\begin{quote}
\textbf{The passage.} For the one-electron reduction $\mathrm{Fe^{3+}}+e^-\to\mathrm{Fe^{2+}}$ at a gold contact film in perchloric acid, with electrons from the Fermi level, equal parabolas and no work terms, the barrier and the cathodic transfer coefficient are
\begin{equation}
\Delta G^{\ddagger}=\frac{(\lambda+e\eta)^2}{4\lambda},\qquad
\alpha=\frac12+\frac{e\eta}{2\lambda}.
\label{result}
\end{equation}
Here $\lambda$ is the reorganisation energy and $e>0$ the elementary charge. As $\eta$ becomes more negative, $\alpha$ falls below $1/2$.
\end{quote}

The comments below are keyed to phrases of this passage. They treat a model of the couple in which both ions stay in solution and form no bond to the gold.

\subsection*{Comments on the terms}

\paragraph{At ``$\eta$'': where is its zero?}
Let $E$ be the electrode potential, counted so that a more negative $E$ raises the energy of the electrons in the metal. Let $E_{\mathrm f}$ be the formal potential of the couple. Throughout,
\begin{equation}
\eta=E-E_{\mathrm f}.
\label{eta}
\end{equation}
This equals the overpotential, counted from the equilibrium potential, when the two ions have equal concentrations. The last comment treats unequal ones.

\paragraph{At ``$e\eta$'': why is this the reaction free energy?}
Let $g_{\mathrm O}$ and $g_{\mathrm R}$ be the free energies of one $\mathrm{Fe^{3+}}$ and one $\mathrm{Fe^{2+}}$ ion with their surroundings, at equal concentrations. Neglecting work terms means that neither depends on $E$. The electron comes from the Fermi level, at energy $\varepsilon_{\mathrm F}=\varepsilon_0-eE$. The reaction free energy is therefore
\begin{equation}
\Delta G=g_{\mathrm R}-g_{\mathrm O}-\varepsilon_{\mathrm F}
=eE-(\varepsilon_0+g_{\mathrm O}-g_{\mathrm R}).
\end{equation}
At equal concentrations the couple is in equilibrium when $\Delta G=0$, which defines $E_{\mathrm f}=(\varepsilon_0+g_{\mathrm O}-g_{\mathrm R})/e$. Hence
\begin{equation}
\Delta G=e\eta .
\label{drive}
\end{equation}
A negative $\eta$ makes the reduction run downhill.

\paragraph{At ``transfer coefficient'': a slope.}
Let $k_{\mathrm{red}}$ be the reduction rate per $\mathrm{Fe^{3+}}$ ion at the reaction site. The cathodic transfer coefficient is the local slope at fixed temperature $T$,
\begin{equation}
\alpha=-\frac{k_{\mathrm B}T}{e}\,\frac{\partial\ln k_{\mathrm{red}}}{\partial\eta}.
\label{def}
\end{equation}
The minus sign makes $\alpha$ positive when a more negative potential speeds up the reduction.

\subsection*{First derivation: the crossing of two parabolas}

\paragraph{At ``equal parabolas'': what is drawn.}
Let $q$ be a collective coordinate of the ion's ligand shell and solvent. The initial state is $\mathrm{Fe^{3+}}$ plus an electron at the Fermi level, and the final state is $\mathrm{Fe^{2+}}$. With the initial minimum as the zero of energy, the free-energy curves are
\begin{equation}
G_{\mathrm i}(q)=\frac{\kappa}{2}q^2,\qquad
G_{\mathrm f}(q)=\frac{\kappa}{2}(q-q_0)^2+e\eta .
\label{parabolas}
\end{equation}
The offset of the minima equals $\Delta G$ for this reason: the free energy of a well is $-k_{\mathrm B}T\ln\int e^{-G/k_{\mathrm B}T}\,dq$ up to a common constant, and equal curvatures give equal thermal contributions, which cancel in the difference. The reorganisation energy is the cost of bringing the final state to the initial geometry,
\begin{equation}
\lambda=\frac{\kappa}{2}q_0^2 .
\end{equation}

\paragraph{At ``the barrier'': the algebra.}
An electron at the Fermi level can transfer without a change of energy where $G_{\mathrm i}=G_{\mathrm f}$. The terms in $q^2$ cancel, leaving the linear equation
\begin{equation}
\kappa q_0q^{\ddagger}=\frac{\kappa}{2}q_0^2+e\eta=\lambda+e\eta .
\end{equation}
Division by $\kappa q_0^2=2\lambda$ gives the position of the crossing,
\begin{equation}
\frac{q^{\ddagger}}{q_0}=\frac{\lambda+e\eta}{2\lambda}.
\label{position}
\end{equation}
Its height above the initial minimum is
\begin{equation}
\Delta G^{\ddagger}=\frac{\kappa}{2}(q^{\ddagger})^2
=\lambda\left(\frac{q^{\ddagger}}{q_0}\right)^2
=\frac{(\lambda+e\eta)^2}{4\lambda}.
\label{barrier}
\end{equation}

\paragraph{At ``cathodic transfer coefficient'': from barrier to slope.}
Take $k_{\mathrm{red}}=A\exp(-\Delta G^{\ddagger}/k_{\mathrm B}T)$ with $A$ independent of potential. Definition (\ref{def}) then gives
\begin{equation}
\alpha=\frac1e\frac{\partial\Delta G^{\ddagger}}{\partial\eta}
=\frac{2(\lambda+e\eta)}{4\lambda}
=\frac12+\frac{e\eta}{2\lambda}.
\label{first}
\end{equation}
Comparison with (\ref{position}) shows that $\alpha=q^{\ddagger}/q_0$. The coefficient is the fraction of the path from the initial to the final geometry that is covered at the crossing. A more negative $\eta$ lowers the final parabola and, as long as $e\eta>-\lambda$, moves the crossing towards the initial minimum. For $-\lambda<e\eta<\lambda$ the crossing lies between the minima and $0<\alpha<1$.

\paragraph{Why a single coordinate is enough.}
Let there be many modes $q_j$ with force constants $\kappa_j>0$ and displacements $d_j$, so that $\lambda=\frac12\sum_j\kappa_jd_j^2$. The two surfaces now meet on the plane
\begin{equation}
\sum_j\kappa_jd_jq_j=\lambda+e\eta .
\end{equation}
The Cauchy--Schwarz inequality bounds the energy on this plane:
\begin{equation}
\frac12\sum_j\kappa_jq_j^2\;\ge\;
\frac{\left(\sum_j\kappa_jd_jq_j\right)^2}{2\sum_j\kappa_jd_j^2}
=\frac{(\lambda+e\eta)^2}{4\lambda}.
\end{equation}
Equality holds at $q_j=\alpha d_j$, with $\alpha$ from (\ref{first}). The lowest crossing point thus lies on the straight line between the minima, and its height is that of the one-coordinate model.

\subsection*{Second derivation: the statistics of the energy gap}

\paragraph{At ``electrons from the Fermi level'': a random gap.}
This route draws no parabola and seeks no saddle point. Let $U_{\mathrm O}(x)$ and $U_{\mathrm R}(x)$ be the potential energies of the oxidised and reduced systems at the same nuclear configuration $x$. Transfer of an electron at fixed $x$ costs the gap
\begin{equation}
X(x)=U_{\mathrm R}(x)-U_{\mathrm O}(x)-\varepsilon_{\mathrm F}.
\label{gap}
\end{equation}
Thermal motion makes $X$ fluctuate. Let $p_{\mathrm O}(X)$ and $p_{\mathrm R}(X)$ be its probability densities in equilibrium with the oxidised and with the reduced ion.

\paragraph{The two densities are tied together.}
Put $\beta=1/k_{\mathrm B}T$. By (\ref{gap}), the Boltzmann factors obey $e^{-\beta U_{\mathrm R}}=e^{-\beta U_{\mathrm O}}e^{-\beta(X+\varepsilon_{\mathrm F})}$. Collecting all configurations with a given gap and normalising both densities yields
\begin{equation}
p_{\mathrm R}(X)=p_{\mathrm O}(X)\,e^{-\beta(X-\Delta G)} .
\label{tilt}
\end{equation}
The ratio of the configuration integrals, together with the factor $e^{-\beta\varepsilon_{\mathrm F}}$, has supplied $e^{\beta\Delta G}$. The kinetic energies of the nuclei are the same in both states and cancel.

\paragraph{The Gaussian premise and its consequence.}
Let $p_{\mathrm O}$ be Gaussian with mean $m$ and variance $\sigma^2$. Integrating (\ref{tilt}) over $X$ gives
\begin{equation}
1=e^{\beta\Delta G}\int_{-\infty}^{\infty}p_{\mathrm O}(X)e^{-\beta X}\,dX
=\exp\left(\beta\Delta G-\beta m+\frac{\beta^2\sigma^2}{2}\right),
\end{equation}
so $m=\Delta G+\beta\sigma^2/2$. Define the reorganisation energy as the mean gap less the reaction free energy, $\lambda=m-\Delta G$. With (\ref{drive}),
\begin{equation}
m=\lambda+e\eta,\qquad \sigma^2=2\lambda k_{\mathrm B}T .
\label{moments}
\end{equation}
A change of potential shifts every value of $X$ by the same amount. It leaves $\sigma^2$, and hence $\lambda$, unchanged. Completing the square in (\ref{tilt}) shows that $p_{\mathrm R}$ is also Gaussian, with the same variance and mean $m-\beta\sigma^2=-\lambda+e\eta$.

\paragraph{From the gap to the rate.}
For weak electronic coupling $V$ and nuclei at rest during the electronic transition, Fermi's golden rule gives the rate $(2\pi/\hbar)|V|^2\delta(X)$ for one filled state at the Fermi level. Its thermal average is $(2\pi/\hbar)|V|^2p_{\mathrm O}(0)$. A fixed number of such states with fixed occupation multiplies this by a constant $C$:
\begin{equation}
k_{\mathrm{red}}=C\,\frac{2\pi}{\hbar}|V|^2
\frac{1}{\sqrt{4\pi\lambda k_{\mathrm B}T}}
\exp\left[-\frac{(\lambda+e\eta)^2}{4\lambda k_{\mathrm B}T}\right].
\label{golden}
\end{equation}
With $C$ and $V$ independent of potential, definition (\ref{def}) gives
\begin{equation}
\alpha=k_{\mathrm B}T\,\frac{m}{\sigma^2}
=\frac{\lambda+e\eta}{2\lambda}
=\frac12+\frac{e\eta}{2\lambda}.
\label{second}
\end{equation}
The exponent of (\ref{golden}) also contains the barrier of (\ref{result}). In this picture $\alpha$ measures how far the mean gap lies from resonance. As long as $e\eta>-\lambda$, a more negative $\eta$ brings the mean closer to $X=0$ and makes the Gaussian flatter there on a logarithmic scale.

\subsection*{What each route assumes}

\paragraph{Both routes.}
One electron is transferred, and it comes from the Fermi level. The ions' free energies do not depend on $E$. The nuclei are classical and in thermal equilibrium in the initial state. The prefactor of the rate does not depend on $E$.

\paragraph{The first route.}
Both free-energy curves are parabolas, and their curvatures are equal. The rate has the activated form with the lowest crossing point as the barrier. The coupling may lower this barrier by an amount independent of $\eta$, since a constant drops out of the derivative in (\ref{first}).

\paragraph{The second route.}
The gap has a Gaussian distribution in the oxidised state, and the coupling is weak enough for the golden rule. Nothing is assumed about the distribution in the reduced state: its Gaussian form and equal width follow from (\ref{tilt}).

\subsection*{Comments on using the result}

\paragraph{At ``$\alpha$'' again: slope or chord?}
Expansion of the barrier gives
\begin{equation}
\Delta G^{\ddagger}=\frac{\lambda}{4}+\bar\alpha\,e\eta,\qquad
\bar\alpha=\frac12+\frac{e\eta}{4\lambda}.
\label{chord}
\end{equation}
The coefficient $\bar\alpha$ is the mean of $\alpha$ between zero and $\eta$. It belongs in the finite ratio $k_{\mathrm{red}}(\eta)/k_{\mathrm{red}}(0)=\exp(-\bar\alpha e\eta/k_{\mathrm B}T)$, whereas $\alpha$ gives the local slope.

For the model couple take an assumed $\lambda=1$~eV, with $T=298.15$~K and $\eta=-0.2$~V. The barrier is 0.160~eV, the slope coefficient is $\alpha=0.400$ and the chord coefficient is $\bar\alpha=0.450$. The rate constant exceeds its value at $\eta=0$ by a factor of 33.2. Putting $\alpha$ in place of $\bar\alpha$ would give 22.5, which is too small. A constant coefficient of $1/2$ would give 49.0, which is too large.

The cathodic displacement $-\eta$ is varied in the plot of the ratio $k_{\mathrm{red}}(\eta)/k_{\mathrm{red}}(0)$, with $\lambda=1$ eV and $T=298.15$ K held fixed. All three curves start together at $\eta=0$. As $\eta$ becomes more negative, the constant coefficient $1/2$ overestimates the full result by a growing factor, and $\alpha$ in place of $\bar\alpha$ underestimates it by a growing factor.

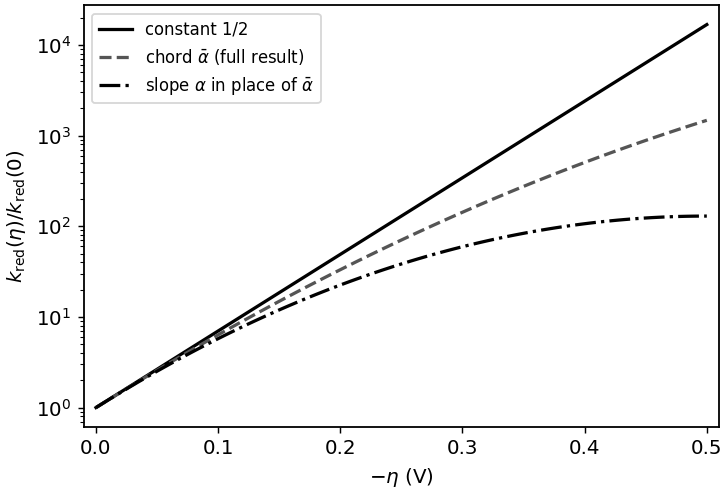

\paragraph{At ``$1/2$'': is this the value at equilibrium?}
It is the value at the formal potential. For concentrations $c_{\mathrm O}$ of $\mathrm{Fe^{3+}}$ and $c_{\mathrm R}$ of $\mathrm{Fe^{2+}}$, the Nernst equation places equilibrium at
\begin{equation}
\eta_{\mathrm{eq}}=\frac{k_{\mathrm B}T}{e}\ln\frac{c_{\mathrm O}}{c_{\mathrm R}},
\qquad
\alpha_{\mathrm{eq}}=\frac12+\frac{k_{\mathrm B}T}{2\lambda}\ln\frac{c_{\mathrm O}}{c_{\mathrm R}}.
\label{rest}
\end{equation}
With $c_{\mathrm O}/c_{\mathrm R}=10$ and the same $T$ and assumed $\lambda$, equilibrium lies at $\eta_{\mathrm{eq}}=59.2$~mV, where $\alpha_{\mathrm{eq}}=0.530$. If $\eta'=E-E_{\mathrm{eq}}$ denotes the overpotential counted from equilibrium, then $\eta=\eta'+\eta_{\mathrm{eq}}$, and
\begin{equation}
\alpha=\alpha_{\mathrm{eq}}+\frac{e\eta'}{2\lambda}.
\end{equation}